**Lecturer:** An H₂ model has one normalised s Gaussian per atom, $\chi_A=(2a/\pi)^{3/4}e^{-a|\mathbf r-\mathbf A|^2}$ and likewise $\chi_C$. The bond, of length $R=|\mathbf A-\mathbf C|$, is perpendicular to the field $\mathbf B$. In atomic units, the London orbitals are

$$w_A=e^{-\frac i2[\mathbf B\times(\mathbf A-\mathbf O)]\cdot\mathbf r}\chi_A,$$

and likewise $w_C$, with gauge origin $\mathbf O$. These overlap magnitudes $|S|=|\langle w_A|w_C\rangle|$ were made for the exercise and rounded to three decimals:

| $B$ | $\lvert S\rvert$ |
|---|---|
| 0 | 0.676 |
| 1 | 0.580 |

Find $a$ and $R$, taken to be the same at both fields.

**Student:** Impossible. You haven't told me $\mathbf O$.

**Lecturer:** Multiply the orbitals. In $w_A^*w_C$ the phases combine to $e^{i\mathbf k\cdot\mathbf r}$ with

$$\mathbf k=\tfrac12\mathbf B\times(\mathbf A-\mathbf C),$$

and $\mathbf O$ cancels.

**Student:** Then the kinetic energy will bring it back, through $\mathbf A_O=\frac12\mathbf B\times(\mathbf r-\mathbf O)$.

**Lecturer:** Let $\hat{\mathbf p}=-i\nabla$ act on the phase of $w_C$. It yields $-\frac12\mathbf B\times(\mathbf C-\mathbf O)$, which turns $\mathbf A_O$ into $\mathbf A_C=\frac12\mathbf B\times(\mathbf r-\mathbf C)$. Applying the operator twice gives

$$(\hat{\mathbf p}+\mathbf A_O)^2w_C=e^{-\frac i2[\mathbf B\times(\mathbf C-\mathbf O)]\cdot\mathbf r}(\hat{\mathbf p}+\mathbf A_C)^2\chi_C.$$

Projected on $w_A$, the phases again leave $e^{i\mathbf k\cdot\mathbf r}$, without $\mathbf O$.

**Student:** Fine, but the overlap integrand now oscillates.

**Lecturer:** Complete the square. With $\mathbf P=(\mathbf A+\mathbf C)/2$,

$$w_A^*w_C=\left(\tfrac{2a}{\pi}\right)^{3/2}e^{-aR^2/2}\,e^{i\mathbf k\cdot\mathbf P-k^2/(8a)}\,e^{-2a\left(\mathbf r-\mathbf P-\frac{i\mathbf k}{4a}\right)^2}.$$

The last Gaussian, at a complex centre, integrates to $(\pi/2a)^{3/2}$. The bond is perpendicular to the field, so $k=BR/2$ and

$$|S(B)|=\exp\left(-\frac{aR^2}{2}-\frac{B^2R^2}{32a}\right).$$

**Student:** The zero-field value fixes $aR^2$ and nothing else.

**Lecturer:** The second value fixes $R^2/a$. Write $S_0$ and $S_1$ for the two magnitudes, and

$$u=-\ln S_0=\frac{aR^2}{2},\qquad v=\ln\frac{S_0}{S_1}=\frac{B^2R^2}{32a}.$$

The quotient and the product give

$$a=\frac B4\sqrt{\frac uv},\qquad R=\left(\frac{64\,uv}{B^2}\right)^{1/4}.$$

Here $u$ = 0.392 and $v$ = 0.153, so $a$ = 0.3997 bohr⁻² and $R$ = 1.3997 bohr.

$a$ is varied in the plot, with $S_0$ = 0.676, $S_1$ = 0.580 and $B$ = 1 held fixed, and each curve gives the $R$ that one condition requires. The zero-field overlap makes $R$ fall as $a$ grows, while the ratio $S_0/S_1$ makes it rise. The curves cross at the pair of values just found.

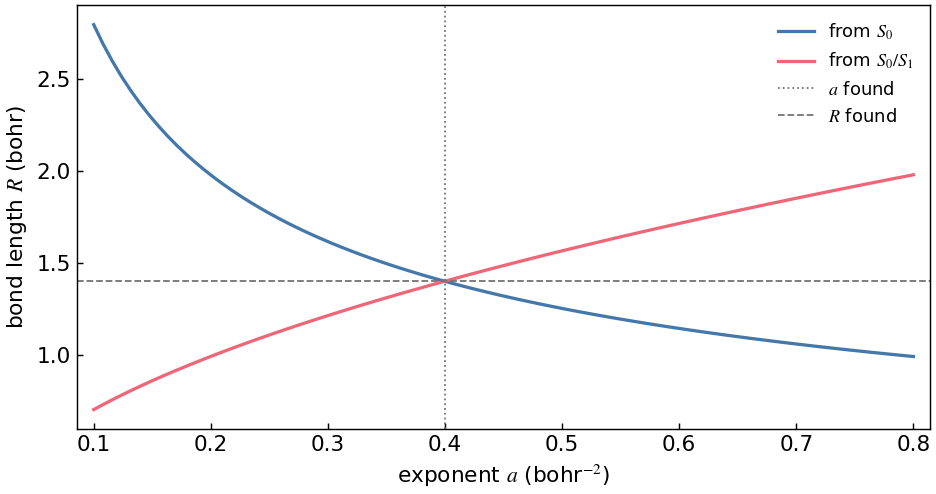

**Student:** Four decimals from three-decimal data?

**Lecturer:** Let's find the error bars. Since $du=-dS_0/S_0$ and $dv=dS_0/S_0-dS_1/S_1$,

$$\frac{da}{a}=\frac12\left[-\left(\frac1u+\frac1v\right)\frac{dS_0}{S_0}+\frac1v\frac{dS_1}{S_1}\right],$$

$$\frac{dR}{R}=\frac14\left[\left(\frac1v-\frac1u\right)\frac{dS_0}{S_0}-\frac1v\frac{dS_1}{S_1}\right].$$

Rounding permits $|dS_0|,|dS_1|\le\delta$ with $\delta$ = 0.0005. Adding the magnitudes of the terms gives the first-order bounds

$$\frac{|da|}{a}\le\frac\delta2\left[\frac{1/u+1/v}{S_0}+\frac1{vS_1}\right],\qquad \frac{|dR|}{R}\le\frac\delta4\left[\frac{|1/v-1/u|}{S_0}+\frac1{vS_1}\right].$$

**Student:** So $a$ = 0.3997 ± 0.0025 bohr⁻² and $R$ = 1.3997 ± 0.0030 bohr. The bond length is the better determined.

**Lecturer:** Yes, in relative terms. Its prefactor is half as large, and $|1/v-1/u|<1/v+1/u$, so its relative bound is less than half that of $a$.